# Depolarisation of an ordered layer of interface dipoles

**Result.** Equal dipoles stand normal to a plane on a square lattice of areal density $N$. Each has moment $p_0$ when isolated and polarisability volume $a_p$. In the layer the moment and the potential step are

$$p=\frac{p_0}{1+S\,a_pN^{3/2}},\qquad \Delta\phi=\frac{Np}{\varepsilon_0},\qquad S=\sum_{(m,n)\neq(0,0)}\frac{1}{(m^2+n^2)^{3/2}},$$

with $S$ = 9.034. The step grows more slowly than $N$ and has its maximum at $S\,a_pN^{3/2}=2$. On a metal the same formulas hold in the limit of comment 6, provided that $a_p$ is read as defined there.

**Premises and conventions.**

- SI units are used. The $z$ axis is the outward normal, and $p>0$ means that the positive end points outward.
- The dipoles are point dipoles of equal moment on an infinite square lattice of spacing $L$, so $N=1/L^2$.
- The response is linear: a normal field $E$ at a site adds the moment $4\pi\varepsilon_0a_pE$. This defines $a_p>0$, which has the dimension of a volume.
- $p_0$ and $a_p$ do not depend on $N$, and no external field is applied.
- Comments 1 to 5 treat a layer in vacuum. Comment 6 adds an ideal conductor.

## Comment 1. Why neighbours weaken each other

A dipole at the origin has the potential

$$\phi(\rho,z)=\frac{p}{4\pi\varepsilon_0}\frac{z}{(\rho^2+z^2)^{3/2}},$$

where $\rho$ is the lateral distance. Its normal field is

$$E_z=-\frac{\partial\phi}{\partial z}=\frac{p}{4\pi\varepsilon_0}\,\frac{2z^2-\rho^2}{(\rho^2+z^2)^{5/2}}.$$

A neighbour lies in the same plane, at $z=0$, where

$$E_z=-\frac{p}{4\pi\varepsilon_0\rho^3}.$$

The sign is negative for every neighbour. All contributions therefore oppose $p$, and none cancels another. The in-plane field vanishes there, because $\phi=0$ throughout the plane $z=0$.

The neighbour with lattice indices $(m,n)$ is at $\rho=L\sqrt{m^2+n^2}$. Since $L^{-3}=N^{3/2}$, the total field at a site is

$$E_{\rm lat}=-\frac{p}{4\pi\varepsilon_0}\,S\,N^{3/2}.$$

The power $3/2$ thus comes from the inverse cube of the distance and from $L=N^{-1/2}$.

## Comment 2. Why the lattice sum is finite, and how to close it

Consider the terms left out when $|m|,|n|\le M$. Replace each by the integral of $r^{-3}$ over its unit cell. Together the cells fill the region outside a square of half-side $b=M+\tfrac12$. In polar coordinates, with eight equal sectors, the integral is

$$8\int_0^{\pi/4}d\theta\int_{b/\cos\theta}^{\infty}\frac{dr}{r^2}=\frac{8}{b}\int_0^{\pi/4}\cos\theta\,d\theta=\frac{4\sqrt2}{b}.$$

The linear term of the expansion about a cell's centre integrates to zero. The error per cell is then of order $r^{-5}$, and the summed error is of order $M^{-3}$. The remainder tends to zero as $1/M$, so the sum converges.

For a closed form, group the terms by $k=m^2+n^2$. Jacobi's two-square theorem gives the number of integer pairs with this value as

$$r_2(k)=4\sum_{d|k}\chi(d),$$

where $\chi(d)=1$ for $d\equiv1$ and $-1$ for $d\equiv3$ modulo 4, and $\chi(d)=0$ for even $d$. Write $k=dl$. The double series converges absolutely, so it factorises:

$$S=\sum_{k\ge1}\frac{r_2(k)}{k^{3/2}}=4\sum_{l\ge1}\frac1{l^{3/2}}\sum_{d\ge1}\frac{\chi(d)}{d^{3/2}}=4\,\zeta(\tfrac32)\,\beta(\tfrac32),$$

with $\beta(\tfrac32)=\sum_{j\ge0}(-1)^j(2j+1)^{-3/2}$.

To evaluate $\beta$, expand $1/(2\cosh t)=\sum_{j\ge0}(-1)^je^{-(2j+1)t}$ for $t>0$, multiply by $\sqrt t$ and integrate term by term. Each term gives $(-1)^j\Gamma(\tfrac32)(2j+1)^{-3/2}$. The sum of their absolute values converges, which permits the exchange. With $\Gamma(\tfrac32)=\sqrt\pi/2$,

$$\beta(\tfrac32)=\frac1{\sqrt\pi}\int_0^\infty\frac{\sqrt t}{\cosh t}\,dt.$$

The factors are $\zeta(\tfrac32)$ = 2.6124 and $\beta(\tfrac32)$ = 0.86450, which give $S$ = 9.0336.

## Comment 3. Why the correction stands in a denominator

The field that weakens a dipole comes from neighbours that are themselves weakened. The moment on both sides of the response equation is therefore the final $p$:

$$p=p_0+4\pi\varepsilon_0a_pE_{\rm lat}=p_0-S\,a_pN^{3/2}\,p.$$

Set $x=S\,a_pN^{3/2}$. Collecting the terms in $p$ gives

$$(1+x)\,p=p_0,\qquad p=\frac{p_0}{1+x}.$$

Since $1+x>0$, the solution exists and is unique at every density within the premises.

Inserting $p_0$ on the right gives the first-order estimate $p_0(1-x)$. Repeated insertion generates $p_0(1-x+x^2-\dots)$, which converges for $x<1$ and diverges for $x\geq1$. The linear equation does not need this series. Its direct solution also holds at the maximum, which lies at $x=2$, where the series diverges.

## Comment 4. Why the step is $Np/\varepsilon_0$

Average the potential over a plane at fixed $z\neq0$. At large $\rho$ each dipole's contribution falls as $\rho^{-3}$, so the lattice sum converges absolutely. Averaging the sum over one cell then equals $N$ times the integral of one dipole's potential over the whole plane:

$$\bar\phi(z)=\frac{Np}{4\pi\varepsilon_0}\,2\pi\int_0^\infty\frac{z\rho\,d\rho}{(\rho^2+z^2)^{3/2}}=\frac{Np}{2\varepsilon_0}\,\frac{z}{|z|}.$$

The average is $+Np/(2\varepsilon_0)$ above the layer and $-Np/(2\varepsilon_0)$ below it. The difference is

$$\Delta\phi=\frac{Np}{\varepsilon_0}.$$

The field that depolarises a dipole is the local field at its site. It is a different quantity from the laterally averaged field, which vanishes on both sides of the layer.

## Comment 5. Where the maximum comes from

Insert $p$ into the step:

$$\Delta\phi(N)=\frac{p_0}{\varepsilon_0}\,\frac{N}{1+S\,a_pN^{3/2}}.$$

For $p_0>0$ the ratio $\Delta\phi/N$ falls strictly with $N$. This is the sublinear growth. Because $dx/dN=3x/(2N)$, the derivative is

$$\frac{d\Delta\phi}{dN}=\frac{p_0}{\varepsilon_0}\,\frac{1+x-\tfrac32x}{(1+x)^2}=\frac{p_0}{\varepsilon_0}\,\frac{1-x/2}{(1+x)^2}.$$

It is positive for $x<2$ and negative for $x>2$. As $x$ increases with $N$, the stationary point is the global maximum:

$$N_*=\left(\frac{2}{S\,a_p}\right)^{2/3},\qquad p_*=\frac{p_0}{3},\qquad \Delta\phi_*=\frac{N_*p_0}{3\varepsilon_0}.$$

Beyond $N_*$ the loss of moment per dipole outweighs the gain in their number.

## Comment 6. What the metal changes

Let the dipoles stand at height $d$ above the surface of an ideal conductor. A normal dipole has an image of the same moment and direction at depth $d$, so the vertical separation is $2d$. Three points need separate treatment.

**Own image.** Putting $\rho=0$ and $z=2d$ in the field of comment 1 gives $E_{\rm self}=p/(4\pi\varepsilon_0\cdot4d^3)$. Let $p_b$ and $a$ be the moment and polarisability volume without this image field. Then

$$p=p_b+\frac{a}{4d^3}\,p+4\pi\varepsilon_0a\,E_{\rm lat}.$$

For $a<4d^3$, solving for $p$ gives

$$p=p_0+4\pi\varepsilon_0a_sE_{\rm lat},\qquad p_0=\frac{p_b}{1-a/4d^3},\qquad a_s=\frac{a}{1-a/4d^3}.$$

Thus $p_0$ and $a_s$ describe one isolated adatom on the metal, with its own image included.

**Images of the neighbours.** In $E_{\rm lat}$ each neighbour's factor $1/\rho^3$ is joined by the image term

$$\frac{\rho^2-8d^2}{(\rho^2+4d^2)^{5/2}}.$$

The in-plane image fields from sites at opposite lateral positions cancel. The magnitude of the image term is at most $2/\rho^3$, which is summable. In the limit $d/L\to0$ the sum may therefore be taken term by term, and each image term tends to $1/\rho^3$. At given $p_0$ and $a_s$,

$$E_{\rm lat}\to-\frac{p}{4\pi\varepsilon_0}\,2S\,N^{3/2},\qquad p=\frac{p_0}{1+S\,(2a_s)\,N^{3/2}}.$$

The formula of comment 3 is recovered with

$$a_p=2a_s.$$

**Step.** The image construction gives the potential outside the metal. Above the adatoms, the real layer and the image layer each contribute $+Np/(2\varepsilon_0)$ to the average. Between the metal and the adatoms the two contributions cancel, which matches the metal at zero potential. The step from metal to vacuum is again $Np/\varepsilon_0$, where $p$ is the moment of the adatom without that of its image. The images thus double the depolarising field and leave the relation between $p$ and the step unchanged.

An electron has charge $-e$. For $p>0$ its energy outside is lowered by $e\Delta\phi$, and the work function falls by this amount.

## Numerical illustration: a model Cs submonolayer on W

The W surface is modelled as an ideal conductor, and the Cs adatoms form a square lattice in the limit $d/L\to0$. The isolated adatom has an assumed outward moment $p_0$ = 10 debye and an assumed polarisability volume $a_s$ = 30 Å$^3$, its own image included. Hence $a_p=2a_s$ = 60 Å$^3$. The chosen density is $N$ = 10¹⁴ cm$^{-2}$.

| Quantity | Value |
|---|---|
| $x=S\,a_pN^{3/2}$ | 0.542 |
| moment $p=p_0/(1+x)$ | 6.49 debye |
| step without depolarisation, $Np_0/\varepsilon_0$ | 3.77 V |
| step with depolarisation, $Np/\varepsilon_0$ | 2.44 V |
| density at the maximum, $N_*$ | 2.39 × 10¹⁴ cm$^{-2}$ |
| lattice spacing at the maximum, $N_*^{-1/2}$ | 6.47 Å |
| largest step, $N_*p_0/(3\varepsilon_0)$ | 3.00 V |

At the chosen density the model's work function is lowered by 2.44 eV. This density lies below $N_*$, so adding adatoms lowers the work function further until $N_*$ is reached. There the lowering is 3.00 eV, and a denser layer makes it smaller again.

The maximum derived in comment 5 is shown here for the model layer, with the step $\Delta\phi$ plotted against $N$ at fixed $p_0$ = 10 debye and $a_s$ = 30 Å$^3$. The curve rises sublinearly through the chosen density, peaks at $N_*$ and then falls more gradually than it rose.

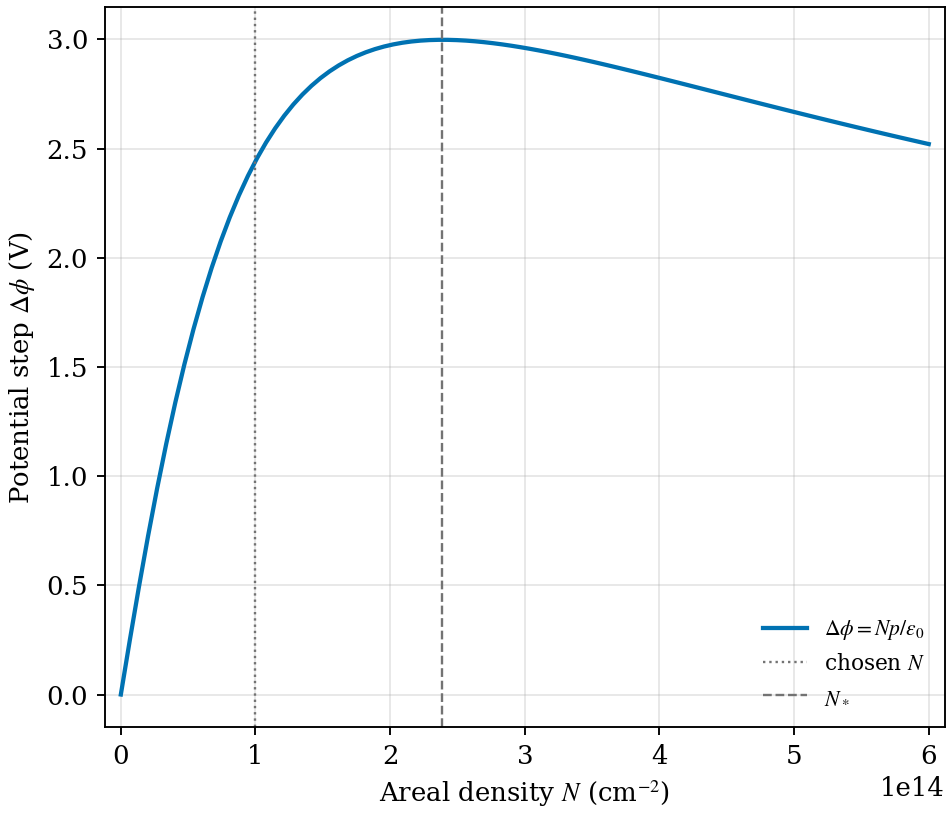

